**Question: How far can I trust the short-resistor magnetoresistance formula?**

My sample is an n-type GaN access region between two wide ohmic contacts, with distance L between the contacts and width W along them. For a perpendicular field B, I was given

R(B)/R(0) = 1 + (μB)² [1 − c L/W], c = 14ζ(3)/π³ = 0.543.

Where does c come from, what replaces the formula when L/W or μB is not small, and where are the crossovers?

**Answer**

The formula is the first term of a double expansion in L/W and μB. Both expansions can be derived, and for L ≪ W a third combination, μB·L/W, decides when the Hall voltage takes over.

**Premises and dimensional analysis**

Take a uniform thin layer with one carrier type and constant τ, in a uniform perpendicular field. The contacts are ideal equipotentials across the full width, and the other two edges are insulating. Let x run from contact to contact and y along the contacts. With sheet current density J and sheet resistance ρ, the Drude law is

E = ρ(J + β ẑ×J), |β| = μB.

The data are ρ, L, W and β. Since ρ alone carries the unit of resistance,

R = ρ F(λ, β), λ = L/W, R(0) = ρλ.

Reflecting y reverses the sign of β and leaves the rectangle unchanged, so R is even in β. I take β ≥ 0 below.

**An exchange rule for length and width**

Turn J and E by a quarter turn and swap their roles. Zero curl of E becomes zero divergence of the new current, and vice versa. Contacts become insulating edges, and insulating edges become contacts. The new resistivity tensor is the inverse of the old one, which is the tensor for −β divided by ρ²(1+β²). The new voltage is the old current I, and the new current is the old voltage V. Hence

(1) R(λ) R(1/λ) = ρ²(1 + β²).

A square therefore has R/R(0) = √(1+β²) at every β.

**Small μB, any shape**

Write J_x = ∂ψ/∂y and J_y = −∂ψ/∂x. Zero curl of E makes ψ harmonic. The insulating edges fix ψ = 0 at y = 0 and ψ = I at y = W. The contacts require E_y = 0, so ∂ψ/∂x = β ∂ψ/∂y there.

Put ψ = Iy/W + βψ₁ + O(β²). Then ψ₁ vanishes on the insulating edges and has ∂ψ₁/∂x = I/W on the contacts. Expanding this constant in sines gives, with n odd,

ψ₁ = Σ (4I/n²π²) sin(nπy/W) sinh[nπ(x−L/2)/W] / cosh(nπL/2W).

Averaging the voltage over y gives

V = ρIL/W + (ρβ/W) ∫₀^W [ψ(L,y) − ψ(0,y)] dy.

Inserting ψ₁ yields

(2) R/R(0) = 1 + β² g(λ) + O(β⁴), g(λ) = (16/π³λ) Σ tanh(nπλ/2)/n³, n odd.

• Long bar, λ → ∞: each tanh tends to 1 and Σ 1/n³ = 7ζ(3)/8, so g → c/λ.

• Short resistor, λ → 0: the β² term of (1) says g(λ) + g(1/λ) = 1. The long-bar result then gives

g(λ) = 1 − cλ + (32λ/π³) exp(−π/λ) + …

This is your formula. There is no λ² term, and the next correction is exponentially small in W/L. The Corbino value 1 + β² is the limit λ → 0.

• Crossover in shape: g(1) = 1/2, so the square lies halfway between the two limits.

**Short resistor, any μB**

First solve a long bar, then exchange length and width with (1). Let θ = arctan β and z = x + iy. The function f = J_x − iJ_y is analytic. It is real on the insulating edges and has phase θ on the contacts. Near the left end of a long bar,

f = J₀ [tanh(πz/2W)]^p, p = 2θ/π.

On an insulating edge E_x = ρJ_x. Along y = 0 the left end contributes tanh^p, and the right end, by a half-turn of the bar, contributes tanh^(−p). Adding both excess voltages gives R = ρ(λ + e), with

e(β) = (2/π) ∫₀^∞ [tanh^p u + tanh^(−p) u − 2] du

(3) e(β) = (1/π)[2Ψ(1/2) − Ψ(1/2 + θ/π) − Ψ(1/2 − θ/π)],

where Ψ is the digamma function. In ln f, each contact contributes θ times a function of geometry whose modes decay as exp(−nπd/W) with distance d. Since θ < π/2, the relative error from joining the two ends is exponentially small in the bar's aspect ratio, uniformly in β.

Rule (1) now gives, for the short resistor,

(4) R/R(0) = (1 + β²)/(1 + λ e(β)),

with a relative error exponentially small in W/L.

• Small β: e = cβ² + [62ζ(5)/π⁵ − 2c/3]β⁴ + …. The β² term of (4) is again 1 − cλ. The next term in R/R(0) is

−β⁴ {λ[c/3 + 62ζ(5)/π⁵] − λ²c²}.

• Large β: e = β − (4 ln 2)/π + O(1/β). Then

R = ρ[β − 1/λ + (4 ln 2)/π + O(1/β)].

The leading term ρβ is the Hall resistance, which depends on neither L nor W.

**Where the crossovers lie**

For λ ≪ 1, the ratio R/R(0) passes through three regimes:

1. β ≪ 1: close to 1, with a rise of β²(1 − cλ).
2. 1 ≪ β ≪ 1/λ: close to β².
3. β ≫ 1/λ: close to β/λ.

The leading forms meet at β = 1 and at β = 1/λ. In terms of field, these are B = 1/μ and B = W/(μL).

The crossovers between the leading forms are shown here for λ = 0.200, with R/R(0) from (4) plotted against β beside your formula and the Hall form β/λ. Equation (4) follows your formula at small β, then bends away below it and approaches the Hall form beyond β = 1/λ. At this λ the two crossovers lie so close together that the β² regime is only a short transition.

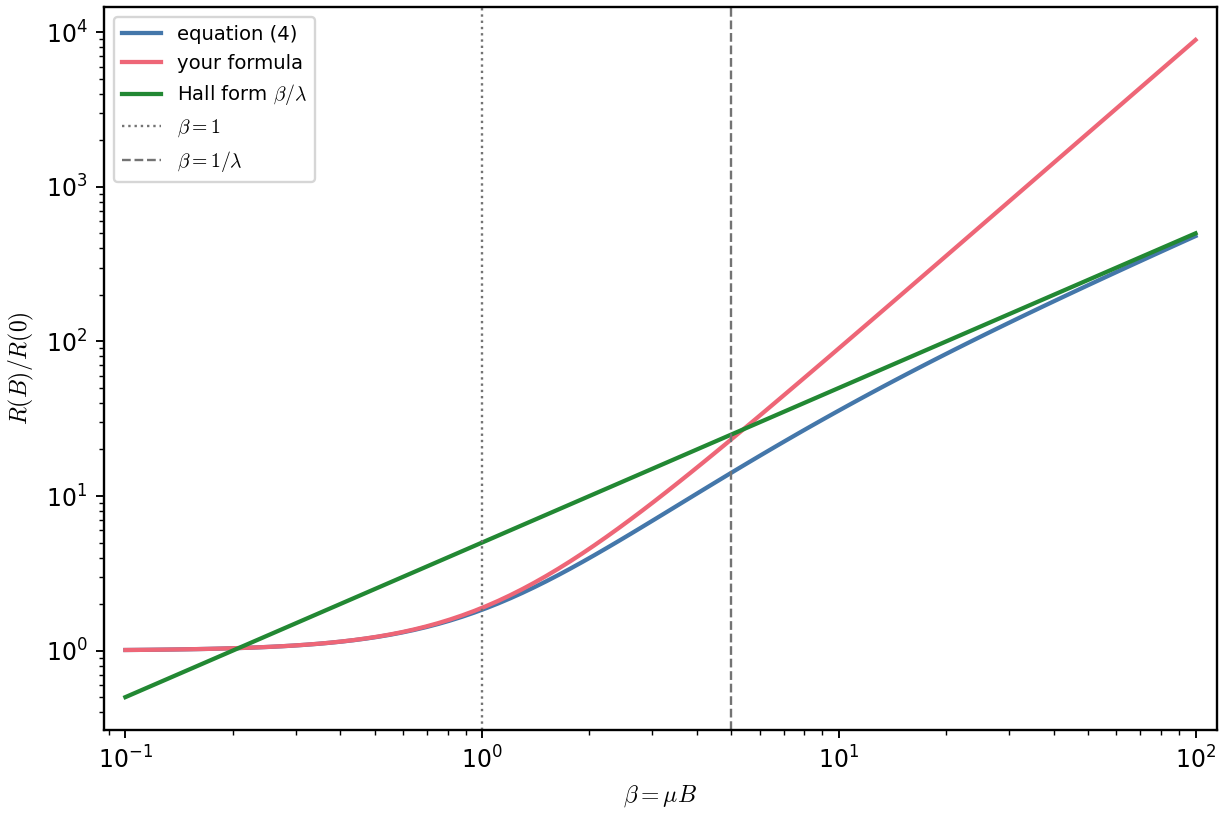

For λ ≫ 1, R/R(0) = 1 + e(β)/λ. The ends take over near β = λ, and the ratio then also tends to β/λ.

**Numbers for your geometry**

Take L = 10 µm and W = 50 µm, so λ = 0.200. I assume μ = 1000 cm²/(V s) and ρ = 300 Ω per square, so the results below belong to this model layer. The zero-field resistance is 60 Ω.

At B = 3 T, μB = 0.300:
– Corbino limit: R/R(0) = 1.0900
– your formula: 1.0802
– equation (4): 1.0797, or R = 64.78 Ω

At B = 1/μ = 10 T:
– Corbino limit: 2
– your formula: 1.891
– equation (4): 1.838

At B = W/(μL) = 50 T:
– Corbino limit: 26.00
– your formula: 23.29
– equation (4): 14.15

The correction matters if you extract mobility. Suppose the ratio from (4) at 3 T is your reading. The Corbino expression then returns μ = 941.1 cm²/(V s), while your formula returns 996.7 cm²/(V s), closer to the assumed value. To remove the remaining small-field error, solve (4) for β and divide by B.